# Capillary limit of a disc vapour chamber: a wrong attempt and its repair

This page derives the heat load at which the wick of a disc vapour chamber can no longer feed the centre of its heater. The first attempt is **wrong**: it keeps the radial liquid flow constant between heater and rim, although condensation is distributed over the disc.

## Model and conventions

The chamber is a horizontal, sealed disc of radius $b$. A load $Q$ evaporates liquid uniformly over a central disc of radius $a<b$, and the vapour condenses uniformly over the whole disc. The premises are:

- The flow is steady, gravity is left out and the vapour pressure is uniform.
- All heat travels as latent heat $h_{fg}$, so the total evaporation rate is $M=Q/h_{fg}$.
- The wick is one saturated layer of thickness $w$ and permeability $K$, with pressure depending on the radius $r$ alone. Condensate enters it at the radius where it condenses.
- The liquid has constant density $\rho_l$, viscosity $\mu_l$ and surface tension $\sigma$, and obeys Darcy's law.
- The meniscus is flat at the rim. The wick sustains a capillary pressure of at most $2\sigma/r_{\mathrm{eff}}$, where the effective pore radius $r_{\mathrm{eff}}$ includes the contact angle.

Let $m(r)$ be the liquid mass flow through the circle of radius $r$, counted positive **inward**. The flow area is $2\pi r w$, so Darcy's law for the liquid pressure $p$ reads

$$\frac{dp}{dr}=\frac{\mu_l\,m(r)}{2\pi\rho_l K w\,r}.$$

The drop from rim to centre is therefore

$$\Delta p=p(b)-p(0)=C\int_0^b\frac{m(r)}{M}\,\frac{dr}{r},\qquad C=\frac{\mu_l Q}{2\pi\rho_l h_{fg}Kw}.\tag{1}$$

## The attempt (wrong)

"All the liquid that evaporates has to reach the heater, so the whole flow crosses every circle outside it:

$$m(r)=M,\qquad a<r<b.\tag{2}$$

Under the heater, each circle passes what evaporates inside it, $m=Mr^2/a^2$. Equation (1) gives

$$\Delta p_{\mathrm{wrong}}=C\left[\frac12+\ln\frac ba\right].\tag{3}$$

Setting this equal to $2\sigma/r_{\mathrm{eff}}$ gives the limit

$$Q_{\mathrm{wrong}}=\frac{4\pi\sigma\rho_l h_{fg}Kw}{\mu_l r_{\mathrm{eff}}\left[\ln(b/a)+\tfrac12\right]}.$$"

## The symptom

Let the heater grow to cover the disc, $a\to b$. Evaporation and condensation then balance at every radius, no liquid moves radially, and the drop must vanish. Equation (3) instead tends to $C/2$: a viscous pressure drop without a flow.

## The faulty line

The fault is equation (2). It gives $m(b)=M$, so the entire liquid flow enters at the rim, where the sealed wall requires $m(b)=0$. It describes a chamber whose condenser is a ring at $r=b$.

With distributed condensation, liquid that condenses inside a circle does not cross that circle on its way to the heater. The attempt omits this condensate in the annulus, and carries the same omission into the region under the heater.

## The mended derivation

The evaporation flux is $M/(\pi a^2)$ for $r<a$, and the condensation flux is $M/(\pi b^2)$ for $r<b$. The inward flow through a circle equals the evaporation inside it minus the condensation inside it:

$$\frac{m(r)}{M}=\begin{cases}\dfrac{r^2}{a^2}-\dfrac{r^2}{b^2}, & 0\le r\le a,\\[2ex] 1-\dfrac{r^2}{b^2}, & a\le r\le b.\end{cases}\tag{4}$$

This flow is continuous at $a$ and vanishes at the centre and at the rim. It is positive in between, so the liquid pressure is lowest at the centre, and the capillary limit is reached there first.

Integrating Darcy's law over the two regions gives

$$p(a)-p(0)=\frac C2\left(1-\frac{a^2}{b^2}\right),\tag{5}$$

$$p(b)-p(a)=C\left[\ln\frac ba-\frac12\left(1-\frac{a^2}{b^2}\right)\right].\tag{6}$$

The algebraic terms cancel in the sum:

$$\Delta p=\frac{\mu_l Q\,\ln(b/a)}{2\pi\rho_l h_{fg}Kw}.$$

This vanishes as $a\to b$, as required. With uniform vapour pressure and a flat meniscus at the rim, the capillary pressure at the centre equals $\Delta p$. Setting it to $2\sigma/r_{\mathrm{eff}}$ gives

$$\boxed{Q_{\max}=\frac{4\pi\sigma\rho_l h_{fg}Kw}{\mu_l r_{\mathrm{eff}}\ln(b/a)}}$$

Integrating equation (2) from $a$ to $b$ and ignoring the region under the heater also gives $C\ln(b/a)$. That agreement comes from two cancelling errors: the annulus drop is overstated by the amount in equation (5), and the same amount is omitted under the heater.

## Size of the error

The attempt overstates the drop by $C/2$, so

$$\frac{\Delta p_{\mathrm{wrong}}}{\Delta p}=\frac{Q_{\max}}{Q_{\mathrm{wrong}}}=1+\frac{1}{2\ln(b/a)}.$$

Take an acetone chamber of radius 20 mm with a mesh wick 0.2 mm thick and a heater of radius 4 mm. The ratio contains no fluid or wick property. Under the premises above, the attempt overstates the drop by 31.1 % and understates the capillary limit by 23.7 %.

For absolute values, a model liquid stands in for acetone, with assumed parameters $\sigma$ = 0.02 N/m, $\rho_l$ = 750 kg/m³, $\mu_l$ = 3 × 10⁻⁴ Pa s and $h_{fg}$ = 5 × 10⁵ J/kg. For the mesh we assume $K$ = 5 × 10⁻¹¹ m² and $r_{\mathrm{eff}}$ = 0.05 mm. The pressures and loads below belong to this model.

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $\Delta p/C$ | 2.11 | 1.61 |
| Drop at a load of 35 W | 940 Pa | 717 Pa |
| Capillary limit | 29.8 W | 39.0 W |

The model wick sustains 800 Pa. At 35 W the attempt therefore predicts dry-out, while the mended drop stays below the capillary limit.

The test $a\to b$ that exposed the fault shows when both drops are plotted against the heater radius, for the model liquid and wick at $b$ = 20 mm and $Q$ = 35 W. The mended drop falls to zero as the heater covers the disc, while the attempt lies $C/2$ = 223 Pa higher at every radius and keeps this drop even when no liquid flows. At $a$ = 4 mm the two curves lie on opposite sides of the pressure that the wick sustains.

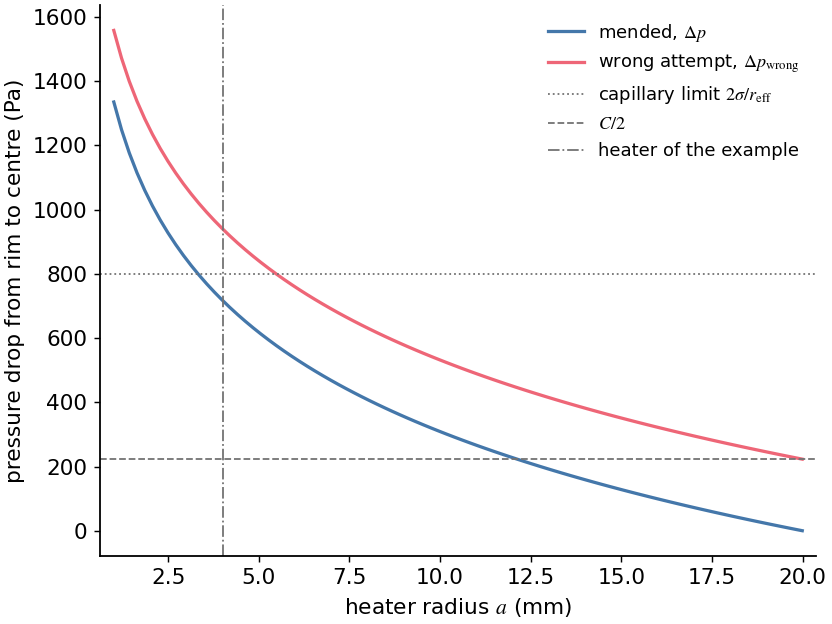

